Dear colleague,

A long crack that channels through a thin brittle film while staying within its thickness releases energy at a steady rate, and this rate, together with the toughness, fixes the strain at which such a crack can advance steadily. The problems below build that strain from plane elasticity and end with a model of an In-Ga-Zn-O film on polyethylene naphthalate foil.

The conventions are these. The film has thickness $h$, Young's modulus $E$, Poisson ratio $\nu$ and toughness $G$, the energy needed per unit area of crack. It is isotropic, linearly elastic and firmly bonded to a substrate that fills the half-space below. The depth $x$ runs from the free surface $x=0$ into the body, $y$ is normal to the crack, and $z$ is the direction in which the crack runs. The tensile strain $\varepsilon$ acts along $y$, counts from the stress-free state of the film, and leaves the strain along $z$ at zero. Up to Problem 5 film and substrate have equal elastic constants.

\subsection*{Problem 1: from strain to stress}

Find the stress $\sigma=\sigma_{yy}$ in the uncracked film.

\textbf{Solution.} The free surface gives $\sigma_{xx}=0$. Zero strain along $z$ requires $\sigma_{zz}=\nu\sigma$. Hooke's law along $y$ then reads $E\varepsilon=\sigma-\nu\sigma_{zz}=(1-\nu^2)\sigma$, so
\begin{equation}
\sigma=Y\varepsilon,\qquad Y=\frac{E}{1-\nu^2}.
\label{hooke}
\end{equation}
$Y$ is the plane-strain modulus.

\subsection*{Problem 2: the energy that drives a channel}

A long channel of depth $h$ advances along $z$ with a front of constant shape. Express its energy release rate $J_s$, per unit area of new crack, through the release rate $J(a)$ of a plane-strain edge crack of depth $a$.

\textbf{Solution.} Let the front advance by $d\ell$. Since its shape is constant, the net change is that a slice of width $d\ell$ far ahead, uncracked, has been replaced by a slice far behind, cracked to depth $h$. Both slices are in plane strain. If $W$ is the energy released per unit length between these two states, the advance releases $W\,d\ell$ and creates the area $h\,d\ell$.

Elastic energy depends on the state alone, so $W$ may be found along any path between the two states. Take the path on which an edge crack deepens from $0$ to $h$ at fixed remote strain:
\begin{equation}
J_s=\frac{W}{h}=\frac1h\int_0^h J(a)\,da .
\label{average}
\end{equation}
The details of the curved front have dropped out.

For the edge crack, $a$ is the one length in the problem. The stress intensity factor therefore has the form $K=F\sigma\sqrt{\pi a}$ with a pure number $F$. Irwin's relation for plane strain, $J=K^2/Y$, gives
\begin{equation}
J(a)=\frac{\pi F^2\sigma^2a}{Y},\qquad
J_s=Z\,\frac{\sigma^2h}{Y},\qquad Z=\frac{\pi F^2}{2}.
\label{zdef}
\end{equation}
What remains is $F$, and the next two problems supply it.

\subsection*{Problem 3: stress and opening along the crack line}

Remove the uniform stress $\sigma$ by superposition. The remaining field has traction $\sigma_{yy}=-\sigma$ on the crack, a free surface at $x=0$, and mirror symmetry about $y=0$. Let $\delta(x)$ be the crack opening and $g=-d\delta/dx$. For fields that vary as a power of distance from the crack mouth, relate $\sigma_{yy}$ to $g$ on the line $y=0$.

\textbf{Solution.} Symmetry lets us treat the quarter-space $0<\theta<\pi/2$, with $x=r\cos\theta$ and $y=r\sin\theta$. Take the Airy function $\chi=r^{\lambda+1}f(\theta)$ with
\begin{equation}
f=A\cos(\lambda+1)\theta+B\cos(\lambda-1)\theta+C\sin(\lambda+1)\theta+D\sin(\lambda-1)\theta .
\end{equation}
The free surface requires $f=f'=0$ at $\theta=\pi/2$, and zero shear on the crack line requires $f'(0)=0$. With $q=\pi\lambda/2$ these three conditions give
\begin{equation}
C=-\frac{\lambda-1}{\lambda+1}D,\qquad
B-A=\frac{2\lambda\cot q}{\lambda+1}D,\qquad
A+B=-\frac{2\tan q}{\lambda+1}\,H(\lambda)\,D,
\end{equation}
where
\begin{equation}
H(\lambda)=1-\frac{\lambda^2}{\sin^2(\pi\lambda/2)} .
\label{H}
\end{equation}
The normal stress on the crack line is $\partial_x^2\chi=\lambda(\lambda+1)(A+B)x^{\lambda-1}$, hence
\begin{equation}
\sigma_{yy}=-2\lambda D\tan q\;H(\lambda)\,x^{\lambda-1}.
\end{equation}

Now the displacement $v$ along $y$. The shear strain vanishes all along the line, so $\partial_x^2v=-\partial_y\varepsilon_{xx}$. Equilibrium gives $\partial_y\sigma_{yy}=-\partial_x\sigma_{xy}=0$ there. Plane-strain elasticity then leaves
\begin{equation}
\frac{d^2v}{dx^2}=-\frac1Y\,\partial_y\nabla^2\chi
=-\frac{4\lambda(\lambda-1)D}{Y}\,x^{\lambda-2},
\end{equation}
because the terms in $A$ and $C$ are harmonic and the term in $B$ is even in $\theta$. Integrating once within the power-law family, and using $\delta=2v$, we get $g=8\lambda D\,x^{\lambda-1}/Y$.

Write $\lambda=-p$, so that both quantities vary as $x^{-p-1}$. Their ratio is
\begin{equation}
\frac{\sigma_{yy}}{g}=\frac Y4\tan\!\left(\frac{\pi p}{2}\right)H(p).
\label{ratio}
\end{equation}
Exceptional powers, where a denominator vanishes, follow by continuity.

\subsection*{Problem 4: the edge-crack factor}

Use (\ref{ratio}) to find $F$.

\textbf{Solution.} Measure lengths in units of $a$, so the crack occupies $0<x<1$. Define the Mellin transforms
\begin{equation}
\hat g(p)=\int_0^1 g\,x^p\,dx,\qquad
\hat N(p)=\int_1^\infty\sigma_{yy}\,x^p\,dx .
\end{equation}
A finite opening at the mouth makes $\hat g$ analytic for $\mathrm{Re}\,p>0$. A finite force on the line ahead of the crack makes $\hat N$ analytic for $\mathrm{Re}\,p<0$. The inverse transform superposes the powers $x^{-p-1}$ along the imaginary $p$ axis, so (\ref{ratio}) holds there between the transforms:
\begin{equation}
\hat N(p)-\frac{\sigma}{1+p}=\frac Y4\tan\!\left(\frac{\pi p}{2}\right)H(p)\,\hat g(p).
\label{wh}
\end{equation}

This is a Wiener--Hopf equation. We split its coefficient into factors belonging to the two half-planes. The reflection formula of the gamma function gives
\begin{equation}
\tan\frac{\pi p}{2}=\frac p2\,t(p)\,t(-p),\qquad
t(p)=\frac{\Gamma\!\left(\frac{1+p}{2}\right)}{\Gamma\!\left(1+\frac p2\right)} .
\end{equation}
On the imaginary axis $H(i\tau)=1-\tau^2/\sinh^2(\pi\tau/2)$. This is even in $\tau$, tends to 1, and is positive because $\sinh(\pi\tau/2)>\pi\tau/2>\tau$ for $\tau>0$. Cauchy's formula for its logarithm therefore yields $H(p)=Q(p)Q(-p)$ with
\begin{equation}
\ln Q(p)=\frac p\pi\int_0^\infty\frac{\ln H(i\tau)}{p^2+\tau^2}\,d\tau,\qquad \mathrm{Re}\,p>0 .
\label{Q}
\end{equation}

Set $L=tQ$, which is analytic and free of zeros for $\mathrm{Re}\,p>0$. Divide (\ref{wh}) by $L(-p)$ and move the pole at $p=-1$ to the right-hand side:
\begin{equation}
\frac{\hat N(p)}{L(-p)}-\frac{\sigma}{1+p}\left[\frac1{L(-p)}-\frac1{L(1)}\right]
=\frac Y8\,p\,L(p)\,\hat g(p)+\frac{\sigma}{(1+p)L(1)} .
\label{split}
\end{equation}
The left side is analytic in the left half-plane and the right side in the right half-plane. They agree on the common axis, so together they form one entire function.

At the tip $g$ has an inverse-square-root singularity, so $\hat g$ falls as $p^{-1/2}$. So does $L$, and the entire function is bounded. By Liouville's theorem it is a constant. At $p=0$ the first term on the right vanishes, which fixes the constant at $\sigma/L(1)$. Thus
\begin{equation}
\hat g(p)=\frac{8\sigma}{Y(1+p)L(1)L(p)} .
\label{gsol}
\end{equation}

To read off $K$, let $p\to-\infty$ in the left side of (\ref{split}). Since $t(-p)\to\sqrt{2/|p|}$ and $Q\to1$, we find $\hat N\to\sigma\sqrt{2/|p|}/L(1)$. The tip field $\sigma_{yy}=K/\sqrt{2\pi(x-1)}$ has the transform $K/\sqrt{2|p|}$ in the same limit. Hence $K=2\sigma/L(1)$. With $t(1)=2/\sqrt\pi$ this is $K=\sigma\sqrt\pi/Q(1)$, and
\begin{equation}
F=\frac1{Q(1)}=\exp\left[-\frac1\pi\int_0^\infty
\frac{\ln\left(1-\tau^2/\sinh^2(\pi\tau/2)\right)}{1+\tau^2}\,d\tau\right]
= 1.1215.
\label{F}
\end{equation}

The opening offers a check. Integration by parts shows that the area of the open crack is $\int_0^1\delta\,dx=\hat g(1)=4\sigma/[Y L(1)^2]=K^2/(\sigma Y)$. The released energy is half the product of stress and area, $W=K^2/(2Y)$. Integrating $J(a)=K^2a/Y$ from $0$ to $1$, with $K$ the value at unit depth, gives the same $W$.

\subsection*{Problem 5: the critical strain}

Find the strain at which the energy supply meets the toughness of the film.

\textbf{Solution.} From (\ref{zdef}) and (\ref{F}),
\begin{equation}
Z=\frac{\pi F^2}{2}= 1.976.
\end{equation}
With $\sigma=Y\varepsilon$ the steady release rate is $J_s=ZY\varepsilon^2h$. A long channel can advance steadily when $J_s$ reaches $G$, that is, at
\begin{equation}
\varepsilon_c=\sqrt{\frac{G}{ZYh}} .
\label{main}
\end{equation}
Below this strain each step of steady advance would cost more energy than it releases. A film four times thinner has twice the critical strain, provided $G$ and $Y$ stay the same. The length of the channel does not enter, since (\ref{average}) compares slices far ahead of the front with slices far behind it.

\subsection*{Problem 6: a substrate softer than the film}

Let the substrate have the Poisson ratio of the film and $\kappa$ times its Young's modulus, with $0<\kappa<1$. Enclose the critical strain between two bounds without solving the new crack problem.

\textbf{Solution.} The film stress before cracking is still $Y\varepsilon$, with $Y$ the modulus of the film. The energy released per unit channel length is again that of a body whose crack faces carry the load $\sigma$. By the principle of minimum potential energy,
\begin{equation}
W_\kappa=\max_u\left\{\sigma\int_0^h\delta[u]\,dx-U_\kappa[u]\right\},
\end{equation}
where $u$ runs over the admissible displacement fields and $U_\kappa[u]$ is their strain energy. Softening the substrate lowers its share of the energy by the factor $\kappa$ and leaves the share of the film unchanged. For every $u$, therefore,
\begin{equation}
\kappa\,U_1[u]\le U_\kappa[u]\le U_1[u].
\end{equation}
The upper bound on $U_\kappa$ gives $W_\kappa\ge W_1$. For the lower bound, note that the load term is linear in $u$ and the energy quadratic. Replacing $U_1$ by $\kappa U_1$ thus multiplies the maximum by $1/\kappa$, and $W_\kappa\le W_1/\kappa$.

Define $Z_\kappa$ by $W_\kappa=Z_\kappa\sigma^2h^2/Y$. Then $Z\le Z_\kappa\le Z/\kappa$, and the critical strain $\varepsilon_\kappa$ satisfies
\begin{equation}
\sqrt\kappa\;\varepsilon_c\le\varepsilon_\kappa\le\varepsilon_c ,
\label{bracket}
\end{equation}
with $\varepsilon_c$ from (\ref{main}). The matched formula is thus an upper bound for a film on a softer foil. A limit safe from steady channelling carries the extra factor $\sqrt\kappa$.

\subsection*{Problem 7: In-Ga-Zn-O on polyethylene naphthalate}

You stretch a foil at fixed width. It carries an In-Ga-Zn-O channel film of thickness 50 nm. Model the film with an assumed plane-strain modulus of 150 GPa and an assumed toughness of 5 J/m$^2$. Model the polyethylene naphthalate as a half-space with the Poisson ratio of the film and an assumed modulus ratio $\kappa=$ 0.05. Where does the critical strain lie, and which film thicknesses are safe from steady channelling at a strain of 1\,\%?

\textbf{Solution.} Equation (\ref{main}) gives the matched value
\begin{equation}
\varepsilon_c= 1.84\,\% .
\end{equation}
The foil in the model is softer than the film, so this value is an upper bound. From (\ref{bracket}) the lower bound is $\sqrt\kappa\,\varepsilon_c=$ 0.411\,\%. The model therefore places the critical strain between 0.411\,\% and 1.84\,\%. Below the lower bound a long channel cannot advance steadily. Above the upper bound the energy supply exceeds the toughness.

For the second question, fix the strain at $\varepsilon_0$ and solve both bounds for the thickness:
\begin{equation}
h_-=\frac{\kappa G}{ZY\varepsilon_0^2},\qquad
h_+=\frac{G}{ZY\varepsilon_0^2}.
\end{equation}
At $\varepsilon_0=$ 1\,\% these are $h_-=$ 8.44 nm and $h_+=$ 169 nm. A model film thinner than $h_-$ is safe from steady channelling, and one thicker than $h_+$ has enough energy for it. Your thickness of 50 nm lies between the two, so the bounds leave its fate at this strain open. To decide it, you need $Z_\kappa$ for the actual pair of elastic constants, which then replaces $Z$ in (\ref{main}).

Both bounds on the critical strain fall with increasing film thickness $h$, here plotted for $Y=$ 150 GPa, $G=$ 5 J/m$^2$ and $\kappa=$ 0.05. The lower bound crosses the horizontal line $\varepsilon_0=$ 1\,\% at $h_-$ and the upper bound crosses it at $h_+$. The vertical line marks your thickness of 50 nm, and it meets the horizontal line between the two bounds.

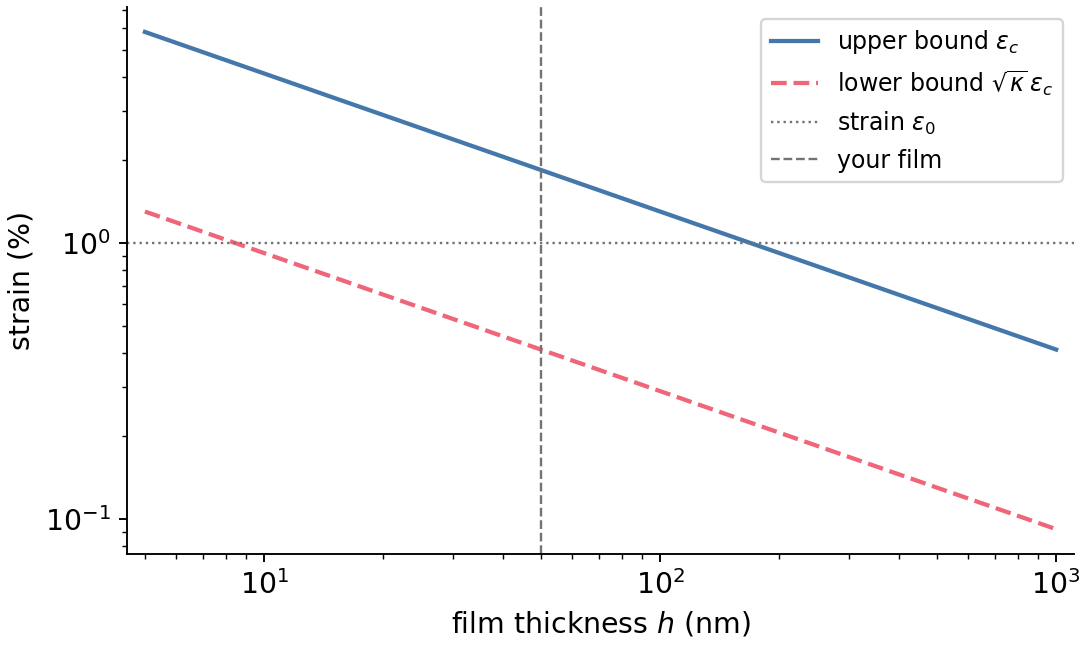

The numbers in this problem belong to the model. When you have measured the modulus and toughness of your own film and the modulus of your foil, put them into (\ref{main}) and (\ref{bracket}). If the film carries a built-in tensile strain along $y$, with none along $z$, subtract it from the critical strain to obtain the applied stretch at which a long channel can advance steadily.